Dear Clara,

The rate at which thermal noise carries a latch node across its noise margin depends on two things: how widely the node voltage spreads, and how fast it moves. The problem below asks for both, and the solution builds the rate from them.

\medskip
\textbf{Problem.} An array holds $N=10^{7}$ latch nodes, each of capacitance $C=0.2$\,fF, at temperature $T=300$\,K. The noise margin is reduced to $M=80$\,mV. Near its stored level each node responds linearly, with two real poles whose assumed time constants are $t_1=5$\,ps and $t_2=1$\,ps. The voltage noise is Gaussian, stationary and thermal. An upset is counted each time a node crosses $M$ in the direction of the opposite logic state.

(a) Derive the mean upset rate of the array and evaluate it. Find the mean number of upsets in $t_m=10^{9}$\,s.

(b) At what margin $M_1$ would the mean number in that time be one? If the margin is half the supply voltage $V$, what energy $CV^2$ corresponds to $M_1$?

(c) Both time constants turn out to be ten times shorter than assumed. By how much must the margin of $80$\,mV grow to keep the rate of part (a)?

\medskip
\textbf{Solution.} Let $v$ be the displacement of a node from its stored level, positive towards the opposite state. As a model of the restoring path, take a resistance $R$ in series with an effective inductance $L$, which represents the lag of the restoring current. The path is in thermal equilibrium at $T$, and $C$, $R$ and $L$ do not depend on $v$. With $i=C\,dv/dt$ and the thermal voltage $e(t)$ of the resistance,
\begin{equation}
LC\,\frac{d^2v}{dt^2}+RC\,\frac{dv}{dt}+v=e(t).
\label{eq:motion}
\end{equation}
The two poles follow from $1+RCs+LCs^2=(1+st_1)(1+st_2)$, so that
\begin{equation}
RC=t_1+t_2,\qquad LC=t_1t_2 .
\label{eq:poles}
\end{equation}

I use two-sided spectra, with mean squares obtained by integrating over $d\omega/2\pi$ from $-\infty$ to $\infty$. By Nyquist's theorem in its classical form, $e$ has the spectral density $2k_BTR$. Equation (\ref{eq:motion}) then gives
\begin{equation}
S_v(\omega)=\frac{2k_BTR}{(1+\omega^2t_1^2)(1+\omega^2t_2^2)} .
\label{eq:spectrum}
\end{equation}

\emph{The spread of the voltage.} For $t_1\neq t_2$, partial fractions give
\begin{equation}
\frac{1}{(1+\omega^2t_1^2)(1+\omega^2t_2^2)}
=\frac{1}{t_1^2-t_2^2}\left[\frac{t_1^2}{1+\omega^2t_1^2}-\frac{t_2^2}{1+\omega^2t_2^2}\right].
\end{equation}
Since $\int_{-\infty}^{\infty}d\omega/(1+\omega^2t^2)=\pi/t$, the integral of the left side is $\pi/(t_1+t_2)$. With (\ref{eq:poles}),
\begin{equation}
\sigma^2=\langle v^2\rangle=\frac{k_BTR}{t_1+t_2}=\frac{k_BT}{C}.
\label{eq:variance}
\end{equation}

\emph{The spread of the velocity.} Let $u=dv/dt$. Its spectrum is $\omega^2S_v$, and
\begin{equation}
\frac{\omega^2}{(1+\omega^2t_1^2)(1+\omega^2t_2^2)}
=\frac{1}{t_1^2-t_2^2}\left[\frac{1}{1+\omega^2t_2^2}-\frac{1}{1+\omega^2t_1^2}\right]
\end{equation}
integrates to $\pi/[t_1t_2(t_1+t_2)]$. Hence
\begin{equation}
\sigma_u^2=\langle u^2\rangle=\frac{k_BT}{C\,t_1t_2}=\frac{\sigma^2}{t_1t_2}.
\label{eq:velocity}
\end{equation}
Both results extend to $t_1=t_2$ by continuity.

\emph{The crossing rate.} Because (\ref{eq:motion}) is linear and $e$ is Gaussian, $v$ and $u$ are jointly Gaussian. Stationarity gives $\langle vu\rangle=\frac12\,d\langle v^2\rangle/dt=0$, so they are independent at equal times, with joint density
\begin{equation}
p(v,u)=\frac{1}{2\pi\sigma\sigma_u}\exp\left(-\frac{v^2}{2\sigma^2}-\frac{u^2}{2\sigma_u^2}\right).
\end{equation}
A node with velocity $u>0$ crosses $M$ during $dt$ if it starts within a distance $u\,dt$ below $M$. The mean rate of these one-sided crossings is therefore
\begin{equation}
r_1=\int_0^\infty u\,p(M,u)\,du
=\frac{\sigma_u}{2\pi\sigma}\exp\left(-\frac{M^2}{2\sigma^2}\right).
\end{equation}
Mean counts add over nodes, whether or not their noises are correlated. Using (\ref{eq:variance}) and (\ref{eq:velocity}), the array rate is
\begin{equation}
r=\frac{N}{2\pi\sqrt{t_1t_2}}\exp\left(-\frac{CM^2}{2k_BT}\right).
\label{eq:rate}
\end{equation}
The second pole makes this count finite: as $t_2\to0$ at fixed $t_1$, the velocity spread (\ref{eq:velocity}) diverges, and the rate with it.

\medskip
\textbf{(a)} The thermal energy is $k_BT=4.142 \times 10^{-21}$\,J, and one joule per farad is one volt squared. The voltage spread is
\begin{equation}
\sigma=\sqrt{\frac{4.142 \times 10^{-21}\ \mathrm{J}}{2.00 \times 10^{-16}\ \mathrm{F}}}=4.55\ \mathrm{mV}.
\end{equation}
The margin is thus $17.6$ standard deviations wide. The exponent has magnitude
\begin{equation}
\frac{CM^2}{2k_BT}=\frac{(2.00 \times 10^{-16}\ \mathrm{F})\,(0.0800\ \mathrm{V})^2}{2\,(4.142 \times 10^{-21}\ \mathrm{J})}=154.517,
\end{equation}
where the last value is computed with unrounded inputs. The prefactor for one node is
\begin{equation}
\frac{1}{2\pi\sqrt{t_1t_2}}=\frac{1}{2\pi\sqrt{(5\ \mathrm{ps})(1\ \mathrm{ps})}}=7.12 \times 10^{10}\ \mathrm{s}^{-1}.
\end{equation}
Multiplying by $N$ and by the exponential factor gives
\begin{equation}
r=5.58 \times 10^{-50}\ \mathrm{s}^{-1},\qquad r\,t_m=5.58 \times 10^{-41}.
\end{equation}
The number of crossings is a non-negative integer, so the probability of at least one cannot exceed the mean number. In this model $r\,t_m$ is therefore also an upper bound on the probability that any node of the array crosses its margin during $t_m$.

\medskip
\textbf{(b)} Setting $r\,t_m=1$ in (\ref{eq:rate}) and solving for the margin,
\begin{equation}
M_1=\sqrt{\frac{2k_BT}{C}\ln\frac{N\,t_m}{2\pi\sqrt{t_1t_2}}}.
\end{equation}
The argument of the logarithm is a pure number, seconds over seconds, and its logarithm is $61.8$. The result is
\begin{equation}
M_1=50.6\ \mathrm{mV},
\end{equation}
which lies $29.4$\,mV below the stated margin.

If $M=V/2$, the exponent in (\ref{eq:rate}) becomes $-CV^2/(8k_BT)$. A supply at $V$ that charges the node from zero delivers the charge $CV$ and hence the energy $CV^2$. The condition $r\,t_m=1$ then fixes this energy:
\begin{equation}
CV^2=8k_BT\ln\frac{N\,t_m}{2\pi\sqrt{t_1t_2}}
=2.05 \times 10^{-18}\ \mathrm{J}=495\,k_BT .
\end{equation}
The corresponding supply voltage is $V=2M_1=101$\,mV. At fixed time constants the energy does not depend on $C$: a larger capacitance permits a smaller voltage, and the product $CV^2$ stays the same.

\medskip
\textbf{(c)} Dividing both time constants by 10 multiplies the prefactor by 10. The rate is restored by a margin $M'$ for which the exponential factor is ten times smaller:
\begin{equation}
\frac{C(M'^2-M^2)}{2k_BT}=\ln 10,
\qquad
M'=\sqrt{M^2+\frac{2k_BT}{C}\ln 10}.
\end{equation}
This gives
\begin{equation}
M'-M=0.594\ \mathrm{mV}.
\end{equation}
A tenfold error in both assumed time constants thus has the same effect on the rate as an error of less than one millivolt in the margin. For your measurements this sets the priority: within this model, an error of one millivolt in the margin of $80$\,mV, in either direction, changes the rate by more than a factor of ten, so a margin known to one millivolt constrains the rate less tightly than time constants known to a factor of ten.

Both curves fall steeply, by more than a factor of ten for each added millivolt of margin. They show the array rate $r$ against the margin near 80 mV, for the assumed time constants and for both ten times shorter, with $N=10^{7}$, $C=0.2$ fF and $T=300$ K held fixed. The horizontal line at the rate of part (a) meets them at $M$ and $M'$, only 0.594 mV apart.

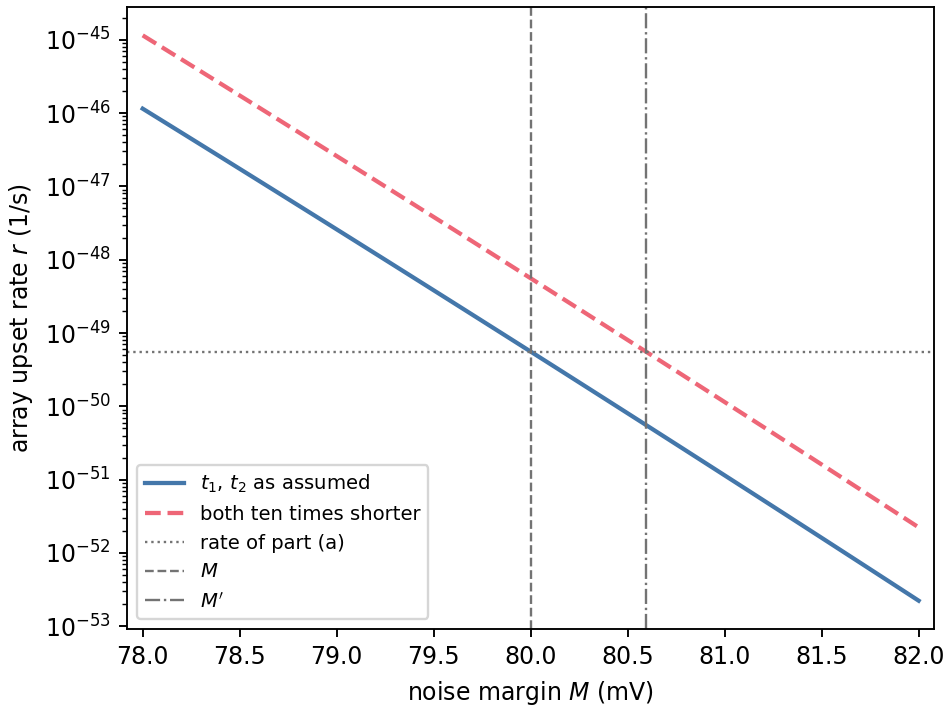

Yours,\\
Henrik